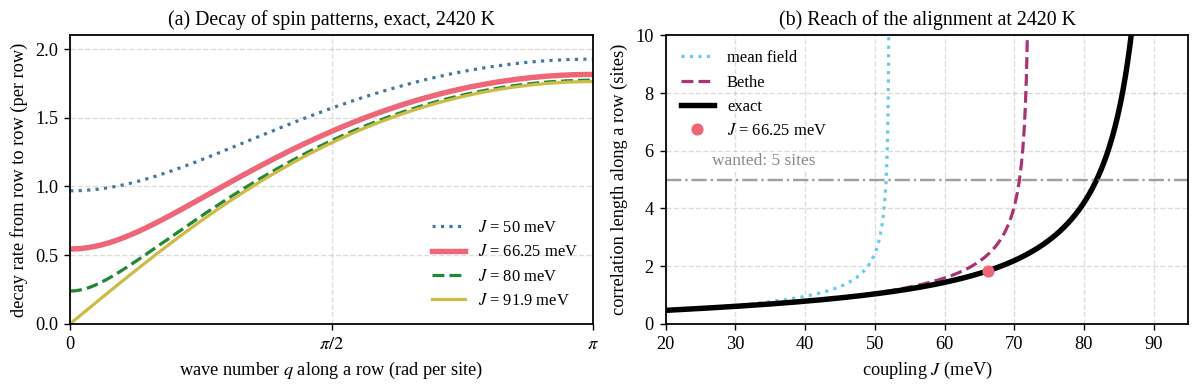

Take a square lattice of Ising spins without an applied field: each neighbouring pair has energy $-J$ if aligned, $+J$ if opposed. Heat spoils the copying of a spin pattern from one row to the next, so far away its strength falls as $e^{-\gamma n}$ after $n$ rows.

A pattern with large wave number $q$ sets neighbours within a row against each other. This costs energy, so $\gamma$ rises to the right in panel (a). The uniform pattern, $q=0$, survives farthest and sets the correlation length: $\xi=1/\gamma(0)$. Rows and columns are equivalent, so the same $\xi$ holds along a row. Stronger coupling lowers the left end of the curve; where it touches zero, $\xi$ diverges.

For a reach of 5 sites you need $\gamma(0)=1/5=0.2$, slightly below the green curve's left end. Choose $J$ where the black curve meets the grey line in panel (b). Between the green and yellow curves, $\gamma(0)$ drops by about 0.02 per meV, so an error of 1 meV shifts the reach by about $5^2\times0.02=0.5$ site.

Mean field ignores correlated fluctuations; Bethe keeps them but omits closed loops of neighbours. Both diverge too early. From the Bethe crossing, drop to the black curve: that coupling really delivers little more than 2 sites.

The calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
